# Blur of the negative-ion image of the racetrack

## Problem

A planar magnetron sputters an aluminium-doped zinc oxide target. The target lies $V$ = 400 V below the plasma potential, and a flat, parallel substrate faces it at a distance $d$ = 60 mm. Negative ions leave the racetrack, the eroded zone of the target, and are accelerated across the sheath towards the substrate. Treat them with the following model, to which all the results belong.

- The ions are O⁻, with charge $-e$ and mass $m$ = 16 amu. They leave a flat surface with an assumed kinetic energy $E_0$ = 5 eV.
- The emission follows an assumed cosine law: the probability per unit solid angle is $\cos\theta/\pi$, with $\theta$ measured from the target normal.
- The racetrack has two long, straight, parallel legs of assumed width $w$ = 8 mm and assumed centre-to-centre spacing $D$ = 40 mm. Each emits a uniform flux $J_0$, and the rest of the target emits none. We look at the image far from the bends.
- The sheath is planar, with its field along the normal. The plasma and the substrate are at one common potential.
- The ions move nonrelativistically, keep their charge and meet no gas atoms. The magnetic force is left out.

Take the sheath thickness as zero in parts (a) to (c).

**(a)** How far can an ion land from the point opposite its origin?

**(b)** How are the ions from one point distributed on the substrate, and what radius contains half of them?

**(c)** Find the width of the image of one leg, the flux on its centre line, and the target–substrate distance at which the two images touch.

**(d)** How does the answer to (a) change for a sheath of assumed thickness $s$ = 2 mm with a uniform field?

Below, italic $eV$ is the product of the elementary charge and the voltage, and upright eV is the energy unit.

## Solution

### Step 1. Crossing the sheath

> **Predict.** Which component of the velocity does the sheath change?

Let $z$ point from the target to the substrate, and let $v_0=\sqrt{2E_0/m}$ be the launch speed. The force has no component parallel to the target, so the lateral velocity keeps its initial value:

$$v_\parallel=v_0\sin\theta .$$

The work $eV$ done by the field goes into the normal motion:

$$\tfrac12 mv_z^2=E_0\cos^2\theta+eV .$$

Every ion therefore arrives with the energy $E_0+eV$ = 405 eV. Define the ratio

$$\varepsilon=\frac{E_0}{eV}=\frac{5\ \text{eV}}{400\ \text{eV}}=0.0125 .$$

### Step 2. The largest offset

> **Predict.** Which launch direction gives the largest offset? Would a heavier ion of the same charge and launch energy land closer in?

Beyond the sheath the ion flies straight for a time $d/v_z$. Its lateral offset is

$$\rho=\frac{v_\parallel d}{v_z}=d\,\frac{\sqrt{\varepsilon}\,\sin\theta}{\sqrt{1+\varepsilon\cos^2\theta}} . \tag{1}$$

The mass has cancelled, so the heavier ion lands at the same place. As $\theta$ goes from $0$ to $\pi/2$, the numerator grows and the denominator shrinks. The offset is therefore largest for grazing emission, and it defines the blur radius $b$:

$$\boxed{\rho\le b=d\sqrt{\frac{E_0}{eV}}} \tag{2}$$

With the data,

$$b=60\ \text{mm}\times\sqrt{0.0125}=6.71\ \text{mm} .$$

Check this through the velocities. A grazing ion moves sideways at $v_0$ = 7.77 km/s and leaves the sheath with $v_z=\sqrt{2eV/m}$ = 69.5 km/s. Its flight lasts 864 ns, during which it drifts 6.71 mm.

By Eq. (2), halving the blur takes half the distance or four times the voltage at fixed $E_0$. Since $b$ grows with $E_0$, the same bound covers ions launched with any smaller energy.

### Step 3. The spot made by one point

> **Predict.** The cosine law favours emission along the normal. Does the spot fade to zero at its rim, or does it end in a sharp edge?

The fraction of ions launched at angles below $\theta$ is

$$F=\int_0^\theta\frac{\cos\theta'}{\pi}\,2\pi\sin\theta'\,d\theta'=\sin^2\theta .$$

Because $\rho$ rises with $\theta$, these are the ions that land inside the radius $\rho(\theta)$. Squaring Eq. (1) and putting $\cos^2\theta=1-F$ gives $\rho^2(1+\varepsilon-\varepsilon F)=\varepsilon d^2F$, so

$$F(\rho)=\frac{1+\varepsilon}{\varepsilon}\,\frac{\rho^2}{d^2+\rho^2},\qquad 0\le\rho\le b . \tag{3}$$

At $\rho^2=b^2=\varepsilon d^2$ this gives $F=1$, which accounts for all the ions. The landing probability per unit area is

$$p(\rho)=\frac{F'(\rho)}{2\pi\rho}=\frac{1}{\pi b^2}\,\frac{1+\varepsilon}{(1+\rho^2/d^2)^2} \tag{4}$$

inside the spot, and zero outside.

From the centre to the rim, $\pi b^2p$ falls from $1+\varepsilon$ to $1/(1+\varepsilon)$. The rim value is thus $(1+\varepsilon)^{-2}$ = 0.975 times the central value: the spot is a nearly uniform disc with a sharp edge.

Setting $F=1/2$ in Eq. (3) gives the radius that holds half of the ions:

$$\rho_{1/2}=\frac{b}{\sqrt{2+\varepsilon}}=\frac{6.71\ \text{mm}}{\sqrt{2.0125}}=4.73\ \text{mm} .$$

### Step 4. The image of the racetrack

> **Predict.** The spot diameter, $2b$ = 13.4 mm, exceeds the width of a leg. Does the flux on the centre line of the image still reach $J_0$?

Each emitting point makes a disc of radius $b$, so each edge of a leg moves outwards by $b$. The image has the full width

$$W=w+2b=8\ \text{mm}+13.4\ \text{mm}=21.4\ \text{mm} .$$

Between the two images lies a band of width $D-W$ = 18.6 mm that receives no negative ions.

A point on the centre line of an image collects ions from the part of its own leg that lies within a lateral distance $b$. With $x$ across the leg and $y$ along it, both measured from that point,

$$\frac{J_c}{J_0}=\int_{-w/2}^{w/2}dx\int_{-\sqrt{b^2-x^2}}^{\sqrt{b^2-x^2}}p\!\left(\sqrt{x^2+y^2}\right)dy . \tag{5}$$

The strip covers part of the disc, so $J_c<J_0$. For a closed form, replace $p$ by the uniform value $1/(\pi b^2)$ and write $q=w/(2b)$ = 0.596:

$$\frac{J_c}{J_0}\approx\frac{2}{\pi b^2}\int_{-w/2}^{w/2}\sqrt{b^2-x^2}\,dx=\frac{2}{\pi}\left(\arcsin q+q\sqrt{1-q^2}\right)=0.711 .$$

Step 3 showed that $p$ stays within a factor $1+\varepsilon$ of the uniform value, so Eq. (5) must lie between 0.703 and 0.720. Numerical integration with Eq. (4) gives $J_c/J_0$ = 0.713.

> **Predict.** The substrate is now moved away. When does the band between the images close?

The blur radius grows in proportion to $d$, and the images touch when $w+2d\sqrt{\varepsilon}=D$. This happens at

$$d_*=\frac{D-w}{2\sqrt{\varepsilon}}=\frac{32\ \text{mm}}{2\sqrt{0.0125}}=143\ \text{mm} .$$

The plot below shows the flux $J$ across the substrate, found by integrating Eq. (4) over both legs, for three distances at fixed $w$ = 8 mm, $D$ = 40 mm and $\varepsilon$ = 0.0125. At $d$ = 20 mm the spot is narrower than a leg, so each image has a flat top at $J_0$, while at 60 mm the peak has dropped to 0.713 of that value. At $d_*$ = 143 mm the images are lower and wider still, and their edges meet on the midline between the legs.

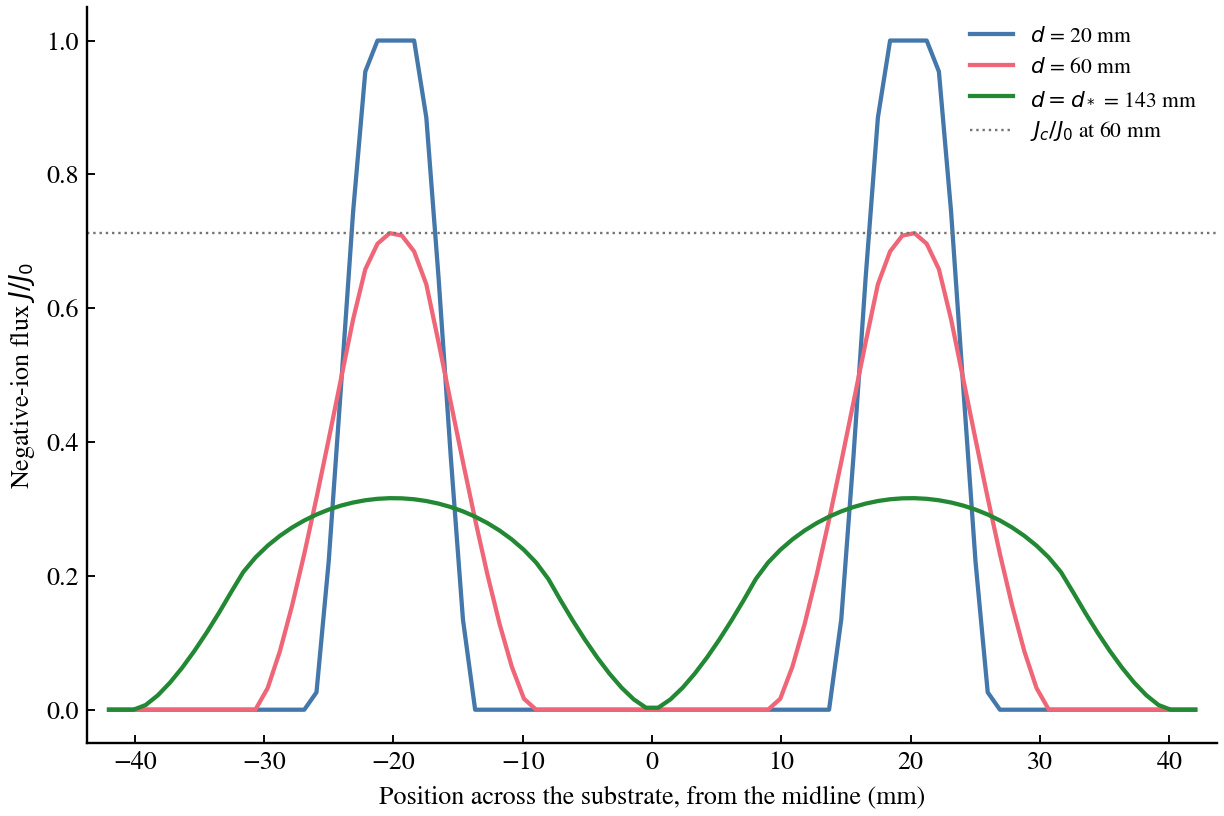

### Step 5. A sheath of finite thickness

> **Predict.** Return to $d$ = 60 mm and spread the same voltage over a thickness $s$. Does the spot grow or shrink?

The exit velocity $v_z$ is unchanged, because the work done is still $eV$. In a uniform field the acceleration is constant, so the mean normal velocity in the sheath is $(v_0\cos\theta+v_z)/2$. Adding the times spent in the sheath and in the remaining gap $d-s$ gives

$$\rho=v_0\sin\theta\left(\frac{2s}{v_0\cos\theta+v_z}+\frac{d-s}{v_z}\right) . \tag{6}$$

Increasing $\theta$ raises the lateral velocity and lowers both normal velocities, so grazing emission again gives the largest offset. There $\cos\theta=0$ and $v_0/v_z=\sqrt{\varepsilon}$, and therefore

$$b_s=(d+s)\sqrt{\frac{E_0}{eV}}=62\ \text{mm}\times\sqrt{0.0125}=6.93\ \text{mm} .$$

The spot grows, because the grazing ion takes twice as long to cross the sheath as it would at its final normal speed. The relative increase is $s/d$ = 3.33 %. For a uniform sheath field, the thin-sheath condition behind Eq. (2) is thus $s\ll d$.